# Exponential dark discharge of a floating photodiode

A photodiode storage node is reset, disconnected and left in the dark. Its depletion layer generates electron–hole pairs, the node collects the electrons, and the junction potential falls. Under the premises below, the total junction potential obeys

$$V(t)=V(0)\,e^{-t/t_d},\qquad t_d=\frac{N\tau_g}{2n_i}.$$

Two derivations follow, one from charge and one from energy. At each **Predict**, cover the lines below it and write your answer first.

## The shared model

The node is a heavily doped n-type region on a uniformly doped p-type substrate with acceptor density $N$. The junction is abrupt and one-sided, so the depletion layer is assigned to the substrate. It occupies $0<x<W$, with the metallurgical junction at $x=0$. The area is $A$, the permittivity is $\varepsilon$, and $q>0$ is the elementary charge.

The symbol $V$ denotes the total potential drop across the layer:

$$V=\phi_b+V_R,$$

where $\phi_b$ is the constant built-in potential and $V_R$ is the reverse bias.

Each unit of depleted volume generates pairs at the net rate

$$g=\frac{n_i}{\tau_g}.$$

This equation defines the generation lifetime $\tau_g$. If a lifetime $\tau$ is defined instead by $g=n_i/(2\tau)$, then $\tau_g=2\tau$ and the time constant reads $t_d=N\tau/n_i$.

**Predict.** The depleted acceptors carry charge density $-qN$, and the field vanishes at $x=W$. What are the field and the total potential drop?

Gauss's law gives $d\mathcal E/dx=-qN/\varepsilon$. Integrating from the edge where the field vanishes,

$$\mathcal E(x)=\frac{qN}{\varepsilon}(W-x),\qquad
V=\int_0^W\mathcal E\,dx=\frac{qNW^2}{2\varepsilon}.$$

The field points from the node into the substrate. It therefore drives electrons to the node and holes to the substrate.

## Route 1: charge leaving a nonlinear capacitor

The positive charge on the node side balances the depleted acceptors:

$$Q=qNAW=A\sqrt{2q\varepsilon NV}.$$

**Predict.** A small change $dV$ changes the node charge by $dQ=C\,dV$. Does $C$ rise or fall as the junction discharges?

Differentiation gives

$$C=\frac{dQ}{dV}=A\sqrt{\frac{q\varepsilon N}{2V}}=\frac{\varepsilon A}{W}.$$

The width shrinks with $V$, so $C$ rises.

The depleted volume is $AW$, and each pair delivers one electron to the node. The magnitude of the dark current is

$$I=qgAW=\frac{qn_iAW}{\tau_g}.$$

An arriving electron reduces the positive node charge, so $dQ/dt=-I$. Hence

$$C\frac{dV}{dt}=-I.$$

**Predict.** Before substituting, decide which power of $W$ appears in $I/C$, and what happens to $A$.

The current contributes one factor of $W$ and the inverse capacitance contributes another. Both $I$ and $C$ are proportional to $A$, which cancels:

$$\frac{dV}{dt}=-\frac{qn_i}{\varepsilon\tau_g}W^2.$$

The potential relation gives $W^2=2\varepsilon V/(qN)$. Therefore

$$\frac{dV}{dt}=-\frac{2n_i}{N\tau_g}V.$$

Separating variables and integrating from $0$ to $t$,

$$\int_{V(0)}^{V(t)}\frac{dV'}{V'}=-\frac{2n_i}{N\tau_g}t,
\qquad
V(t)=V(0)\exp\!\left(-\frac{2n_it}{N\tau_g}\right).$$

This is the stated law. The permittivity has cancelled as well as the area.

## Route 2: energy leaving the electric field

This route uses neither the differential capacitance nor the equation for the node current. It asks how much energy the field holds and how much each generated pair removes.

**Predict.** The energy density is $\varepsilon\mathcal E^2/2$. Which power of $W$ will the stored energy contain?

Integration over the layer gives

$$U=A\int_0^W\frac{\varepsilon\mathcal E^2}{2}\,dx
=\frac{Aq^2N^2}{2\varepsilon}\int_0^W(W-x)^2dx
=\frac{Aq^2N^2W^3}{6\varepsilon}.$$

With $V=qNW^2/(2\varepsilon)$, the same energy is

$$U=\frac{1}{3}qNAWV.$$

Now let a pair appear at depth $b$. The electron drifts from $b$ to $0$, and the hole drifts from $b$ to $W$.

**Predict.** Does the energy taken from the field depend on $b$?

The field does the work $q\int_0^b\mathcal E\,dx$ on the electron and $q\int_b^W\mathcal E\,dx$ on the hole. Their sum is

$$q\int_0^W\mathcal E\,dx=qV,$$

whatever the birthplace.

The holes also cover acceptors as the edge retreats by a small distance $\delta$. This involves $NA\delta$ holes, displacements of order $\delta$, and fields of order $qN\delta/\varepsilon$. The additional work is of order $\delta^3$, so it contributes nothing to the energy-loss rate as $\delta\to0$.

Pairs appear at the total rate $gAW$. The isolated node receives no external electrical energy, so energy conservation gives

$$\frac{dU}{dt}=-qV\,gAW.$$

**Predict.** Divide this loss rate by $U=qNAWV/3$. What remains?

The charge, area, width and potential cancel:

$$\frac{1}{U}\frac{dU}{dt}=-\frac{3g}{N}=-\frac{3n_i}{N\tau_g}.$$

Thus

$$U(t)=U(0)\exp\!\left(-\frac{3n_it}{N\tau_g}\right).$$

Since $W\propto V^{1/2}$, the energy $U\propto WV$ varies as $V^{3/2}$. Inverting this relation,

$$\frac{V(t)}{V(0)}=\left[\frac{U(t)}{U(0)}\right]^{2/3}
=\exp\!\left(-\frac{2n_it}{N\tau_g}\right).$$

The energy route returns the same time constant, $t_d=N\tau_g/(2n_i)$.

## What each route assumes

**Both routes** use these premises:

- The junction is planar, abrupt and one-sided, with constant $N$ and $\varepsilon$.
- Mobile charge does not alter the depletion field, and carrier transit is treated as instantaneous on the discharge timescale.
- Generation has the constant rate $g$ throughout the depleted volume. Light, surface generation, diffusion current and other leakage are absent.
- Temperature is constant, and the reverse bias is large compared with $k_BT/q$.

**Route 1** additionally assumes that all variable node charge belongs to this junction. No parallel capacitor contributes to $C$, and each generated pair delivers one electron to the node. Charge conservation then closes the derivation.

**Route 2** additionally assumes that all variable electrostatic energy resides in the depletion layer. No external source does work on the node, and each generated pair crosses the full potential drop between its two carriers. Energy conservation then closes the derivation.

## A node at 350 K

Take a model silicon-like photodiode with these assumed parameters:

| Parameter | Assumed value |
|---|---:|
| Acceptor density $N$ | 10¹⁶ cm⁻³ |
| Intrinsic density $n_i$ at the stated temperature | 4 × 10¹¹ cm⁻³ |
| Generation lifetime $\tau_g$ | 0.001 s |
| Relative permittivity | 12 |
| Built-in potential $\phi_b$ | 0.8 V |

The reset reverse bias is 2.2 V, so the initial total potential is 3 V. The model time constant is 12.5 s.

**Predict.** Does the reverse bias itself follow the same exponential towards zero?

The exponential belongs to $V$. Subtracting the built-in part gives

$$V_R(t)=[V_R(0)+\phi_b]e^{-t/t_d}-\phi_b.$$

For $t>0$ this lies below $V_R(0)e^{-t/t_d}$, because the difference is $-\phi_b(1-e^{-t/t_d})$.

How far does the reverse bias fall below an exponential of its own? The plot compares $V_R(t)$ with $V_R(0)e^{-t/t_d}$ for $V_R(0)=$ 2.2 V, $\phi_b=$ 0.8 V and $t_d=$ 12.5 s. The curves start together and then separate steadily, with a gap of 0.441 V after 10 s.

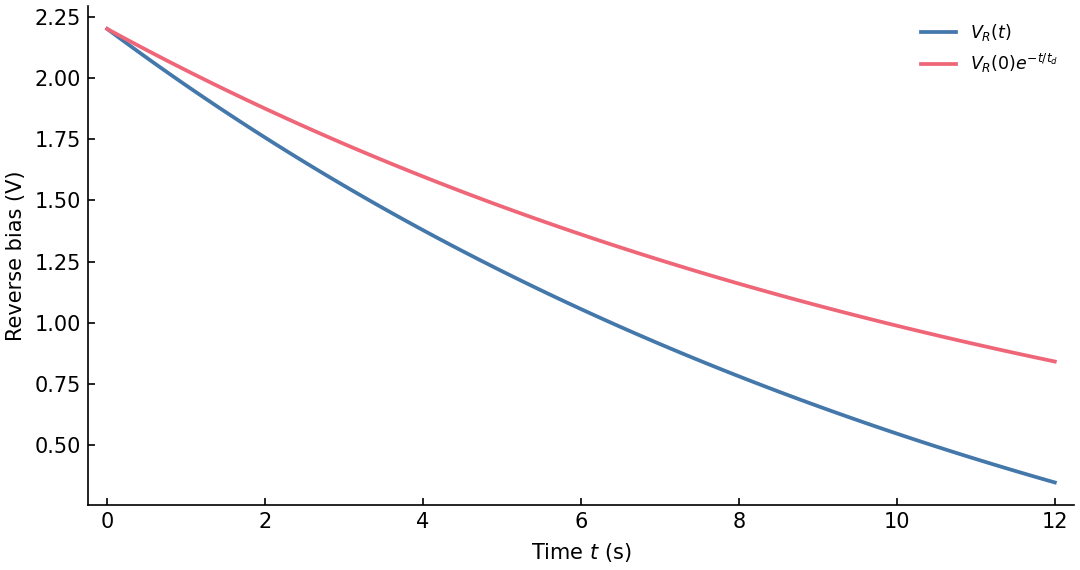

| Time (s) | $V$ (V) | $V_R$ (V) | $W$ (nm) |
|---:|---:|---:|---:|
| 0 | 3 | 2.2 | 631 |
| 5 | 2.01 | 1.21 | 516 |
| 10 | 1.35 | 0.548 | 423 |

The width follows $W(t)=W(0)e^{-t/(2t_d)}$, since it varies as the square root of $V$.

### When should the calculation stop?

For this model, adopt the criterion $V_R\ge m k_BT/q$ with $m=$ 10. Setting $V_R$ equal to this limit gives

$$t_{\max}=t_d\ln\frac{V(0)}{\phi_b+m k_BT/q}.$$

The result is 12.5 s, which is later than every time in the table. The formula's limit $V\to0$ lies outside this range, because it would require $V_R=-\phi_b$.

### Does a larger pixel discharge faster?

**Predict.** Compare square junctions with sides of 2000 nm and 3000 nm, reset to the same potential.

Their initial electron collection rates are 1010 s⁻¹ and 2270 s⁻¹. Their initial potential slopes are both −0.240 V/s. The larger junction collects more electrons, but its capacitance is larger in the same proportion.

### How many electrons arrive?

**Predict.** Find the count from the change in $W$, without integrating the current.

The lost node charge is $qNA[W(0)-W(t)]$, so the collected number is

$$n_e(t)=NA\,W(0)\left[1-e^{-t/(2t_d)}\right].$$

For the smaller junction, the model gives 4570 electrons after 5 s.

### One last prediction

Double $N$ while holding $V(0)$, $n_i$ and $\tau_g$ fixed. What happens to the initial current, the capacitance and $t_d$?

The width falls by a factor $\sqrt2$, so the current falls by $\sqrt2$ and the capacitance rises by $\sqrt2$. The initial slope $I/C$ is halved, and $t_d$ doubles.